\section{Coincidence of ordinary and generalised least squares in a split-plot with unequal batches}

\subsection{Model and conventions}

An atomic layer deposition (ALD) experiment has $m$ batches. The $n_j$ wafers of batch $j$ share one deposition recipe and are then split among anneal conditions, one wafer per split. The recipe is thus the whole-plot factor and the anneal the sub-plot factor. The $n=\sum_j n_j$ responses are taken to obey
\begin{equation}
y=X\beta+Zb+e ,
\end{equation}
where $X$ is a fixed $n\times p$ matrix of rank $p$, and $Z_{ij}$ is 1 if wafer $i$ belongs to batch $j$ and 0 otherwise. The batch errors $b$ and wafer errors $e$ have zero means, are uncorrelated with each other, and have covariances $s_B^2I$ and $s_W^2I$ with $s_B,s_W>0$. With a prime denoting the transpose,
\begin{equation}
\operatorname{Cov}(y)=s_W^2V,\qquad V=I+\eta K,\qquad K=ZZ',\qquad \eta=s_B^2/s_W^2 .
\end{equation}
The matrix $K$ performs batch summation: it replaces each entry of a vector by the sum over that entry's batch. It is positive semidefinite, so $V$ is positive definite.

For known $\eta$, the ordinary (O) and generalised (G) least-squares estimators are
\begin{equation}
\hat\beta_O=Hy,\quad H=(X'X)^{-1}X';\qquad
\hat\beta_G=Gy,\quad G=(X'V^{-1}X)^{-1}X'V^{-1}.
\end{equation}
Both are unbiased, because $HX=GX=I$. They are said to coincide when they are equal for every $y$, that is, when $H=G$.

\subsection{The general condition}

The estimators coincide for every $\eta>0$ if and only if
\begin{equation}
ZZ'X=XQ \label{eq:cond}
\end{equation}
for some $p\times p$ matrix $Q$. Equation~\eqref{eq:cond} states that the column space $\mathcal C(X)$ is invariant under batch summation.

For sufficiency, Eq.~\eqref{eq:cond} gives $VX=XM$ with $M=I+\eta Q$. Since $VX$ has rank $p$, the matrix $M$ is invertible, and $V^{-1}X=XM^{-1}$. Then $X'V^{-1}=(M')^{-1}X'$, the factor $(M')^{-1}$ cancels from $G$, and $G=H$.

For necessity, suppose that $H=G$ at one value $\eta>0$. Transposing this equality and multiplying by $V$ on the left and $X'X$ on the right gives
\begin{equation}
VX=XM,\qquad M=(X'V^{-1}X)^{-1}X'X .
\end{equation}
Hence Eq.~\eqref{eq:cond} holds with $Q=(M-I)/\eta$. Coincidence at one positive variance ratio therefore implies coincidence at all of them.

\subsection{The smallest design}

Let the mean response of wafer $i$ be $\mu+\alpha a_i+\gamma x_i$, where $a_i=\pm1$ codes two recipes and $x_i$ is the coded anneal temperature. Then $\beta=(\mu,\alpha,\gamma)'$ and $X=(\mathbf 1,a,x)$, with $\mathbf 1$ the vector of ones.

Full rank requires at least three wafers and two batches. With three wafers, $X$ is square and $H=G=X^{-1}$. With two batches, $\mathbf 1$ and $a$ span the column space of $Z$, which contains the columns of $KX$, so Eq.~\eqref{eq:cond} holds. It also holds for four single-wafer batches, where $K=I$. The smallest experiment in which the estimators can differ thus has four wafers in three batches, of sizes 2, 1 and 1.

Wafers 1 and 2 form the split batch and are annealed at $x=-1$ and $x=1$. Wafers 3 and 4 are annealed at $x=c$ and $x=-c$, with $c$ a real design parameter. Up to relabelling, the recipes can be allocated in two ways. In design A the two single-wafer batches share a recipe, and in design B the split batch shares its recipe with wafer 3:
\begin{equation}
K=\begin{pmatrix}1&1&0&0\\1&1&0&0\\0&0&1&0\\0&0&0&1\end{pmatrix},\quad
X_A=\begin{pmatrix}1&-1&-1\\1&-1&1\\1&1&c\\1&1&-c\end{pmatrix},\quad
X_B=\begin{pmatrix}1&-1&-1\\1&-1&1\\1&-1&c\\1&1&-c\end{pmatrix}.
\end{equation}
Rows 1, 2 and 4 of either model matrix are linearly independent for every $c$, so both have rank 3.

\subsection{Closed-form solution}

Since $n-p=1$, a single nonzero vector $r$ with $X'r=0$ spans the orthogonal complement of $\mathcal C(X)$. The normal equations $X'V^{-1}(y-X\hat\beta_G)=0$ then give $y-X\hat\beta_G=\lambda Vr$ for a scalar $\lambda$. Multiplication by $r'$ fixes $\lambda=r'y/d$, where $d=r'Vr$. Applying $H$ and using $Hr=0$ yields
\begin{equation}
\hat\beta_O-\hat\beta_G=\frac{\eta\,r'y}{d}\,g,\qquad g=HKr. \label{eq:diff}
\end{equation}
From $\operatorname{Var}(r'y)=s_W^2d$ and $\operatorname{Cov}(\hat\beta_O,r'y)=s_W^2\eta g$ it follows that
\begin{equation}
\operatorname{Cov}(\hat\beta_O)=s_W^2HVH',\qquad
\operatorname{Cov}(\hat\beta_G)=\operatorname{Cov}(\hat\beta_O)-\frac{s_W^2\eta^2}{d}\,gg'. \label{eq:cov}
\end{equation}
For the two designs,
\begin{equation}
\begin{aligned}
r_A&=(c,-c,1,-1)', & r_B&=(1-c,\,1+c,\,-2,\,0)',\\
d_A&=2(1+c^2+\eta), & d_B&=2(3+c^2+4\eta),\\
g_A&=\frac{(0,\,0,\,c)'}{1+c^2}, & g_B&=\frac{(1-c^2,\,-1-3c^2,\,-4c)'}{3+c^2}.
\end{aligned} \label{eq:rdg}
\end{equation}
The estimators coincide in design A if and only if $c=0$. In design B they coincide for no $c$, because the second entry of $g_B$ is negative.

In design A the two estimates of $\alpha$ are equal for every $c$, with variance $s_W^2(2+3\eta)/8$. For the anneal slope, Eq.~\eqref{eq:cov} gives
\begin{equation}
\operatorname{Var}\hat\gamma_G=\frac{s_W^2(1+\eta)}{2(1+c^2+\eta)},\qquad
\frac{\operatorname{Var}\hat\gamma_O}{\operatorname{Var}\hat\gamma_G}
=1+\frac{c^2\eta^2}{(1+c^2)^2(1+\eta)} . \label{eq:ratioA}
\end{equation}
For $c\neq0$ this ratio grows without bound as $\eta\to\infty$.

In design B with $c=0$, both estimates of $\alpha$ have the form
\begin{equation}
\hat\alpha=\frac12\left[y_4-w\,\frac{y_1+y_2}{2}-(1-w)\,y_3\right],\qquad
w_O=\frac23,\quad w_G=\frac{2(1+\eta)}{3+4\eta}.
\end{equation}
The ordinary estimator weights the two batches of the shared recipe by their wafer counts, whereas $w_G$ falls from $2/3$ towards $1/2$ as $\eta$ increases. The variances obey
\begin{equation}
\operatorname{Var}\hat\alpha_G=\frac{s_W^2(1+\eta)(2+3\eta)}{2(3+4\eta)},\qquad
\frac{\operatorname{Var}\hat\alpha_O}{\operatorname{Var}\hat\alpha_G}
=1+\frac{\eta^2}{9(1+\eta)(2+3\eta)} , \label{eq:ratioB}
\end{equation}
and the ratio tends to $28/27$ as $\eta\to\infty$. Here $\operatorname{Var}\hat\alpha_G$ exceeds its value in design A by the factor $4(1+\eta)/(3+4\eta)$.

The relative excess variance of the ordinary estimator, that is, the ratio of Eq.~\eqref{eq:ratioA} or Eq.~\eqref{eq:ratioB} minus one, is plotted against $\eta$ for the anneal slope in design A with $c=1$ and $c=1/10$, and for the recipe coefficient in design B with $c=0$. All three curves rise as $\eta^2$ when the batch variance is small. At large $\eta$ the excess in design B levels off at $1/27$, whereas in design A it goes on growing in proportion to $\eta$, even for the small departure $c=1/10$ from the coincident case $c=0$.

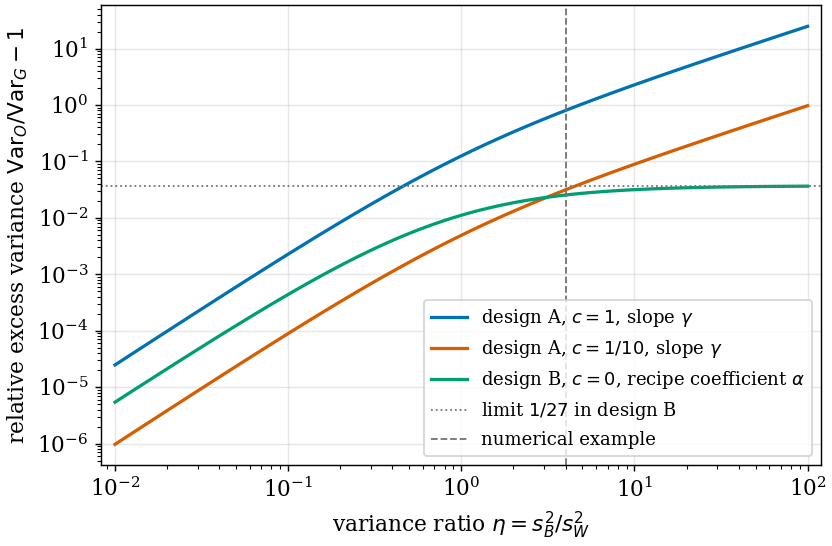

\subsection{Numerical example}

Let the response be the film thickness after anneal. The assumed parameters of the model are $s_W=0.1$~\AA{} and $s_B=0.2$~\AA, so that $\eta=4$. The made-up readings 12.2, 11.8, 12.5 and 12.6~\AA{} for wafers 1 to 4 are analysed under three designs. Equations~\eqref{eq:diff}--\eqref{eq:rdg} give the following estimates and standard deviations (sd), all in \AA.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & A, $c=0$ & A, $c=1$ & B, $c=0$\\
\hline
$\hat\alpha_O$ & $0.2750$ & $0.2750$ & $0.2167$\\
$\hat\alpha_G$ & $0.2750$ & $0.2750$ & $0.1816$\\
$\hat\gamma_O$ & $-0.2000$ & $-0.1250$ & $-0.2000$\\
$\hat\gamma_G$ & $-0.2000$ & $-0.1750$ & $-0.2000$\\
\hline
sd of $\hat\alpha_O$ & $0.1323$ & $0.1323$ & $0.1374$\\
sd of $\hat\alpha_G$ & $0.1323$ & $0.1323$ & $0.1357$\\
sd of $\hat\gamma_O$ & $0.0707$ & $0.0866$ & $0.0707$\\
sd of $\hat\gamma_G$ & $0.0707$ & $0.0645$ & $0.0707$\\
\hline
\end{tabular}
\end{center}

In the first design the estimates agree although the batches are unequal. In the second the anneal slopes differ, and the variance ratio of Eq.~\eqref{eq:ratioA} is 1.800. In the third the recipe coefficients differ, and the ratio of Eq.~\eqref{eq:ratioB} is 1.025.

\subsection{Comparison with the general condition}

The columns of $KX$ lie in $\mathcal C(X)$ if and only if they are orthogonal to $r$. For the two designs,
\begin{equation}
r_A'KX_A=(0,\,0,\,2c),\qquad r_B'KX_B=(2,\,-2,\,-2c).
\end{equation}
Equation~\eqref{eq:cond} therefore selects design A with $c=0$, as the closed-form solution does. In that case
\begin{equation}
KX_A=X_AQ,\qquad Q=\frac12\begin{pmatrix}3&-1&0\\-1&3&0\\0&0&0\end{pmatrix}.
\end{equation}

The two ways of failing follow from the spectrum of $K$. For any batch sizes, $K$ has eigenvalue $n_j$ on the indicator of batch $j$ and eigenvalue 0 on vectors that sum to zero within every batch. Its spectral projector $\Pi_k$ for $k>0$ replaces entries by batch means in batches of size $k$, and by zero elsewhere. Each $\Pi_k$ is a polynomial in $K$, and $K=\sum_k k\,\Pi_k$. Equation~\eqref{eq:cond} is thus equivalent to invariance of $\mathcal C(X)$ under every $\Pi_k$. In design B the vector $\Pi_2\mathbf 1=(1,1,0,0)'$ lies outside $\mathcal C(X)$, since its product with $r_B$ is 2. In design A with $c\neq0$ the vector $\Pi_1x=(0,0,c,-c)'$ lies outside, since its product with $r_A$ is $2c$.

The result for $c=0$ extends to any number of batches. Let $X$ consist of the recipe indicators and of anneal columns that sum to zero within every batch. Then $K$ annihilates the anneal columns. It maps the indicator of a recipe to the vector that equals $n_j$ on each batch $j$ of that recipe and zero elsewhere. This vector and the indicators are orthogonal to the anneal columns, so it lies in $\mathcal C(X)$ if and only if it is a combination of the indicators. For such a model, the two estimators coincide if and only if all batches of the same recipe have the same number of anneal splits, and that number may differ between recipes.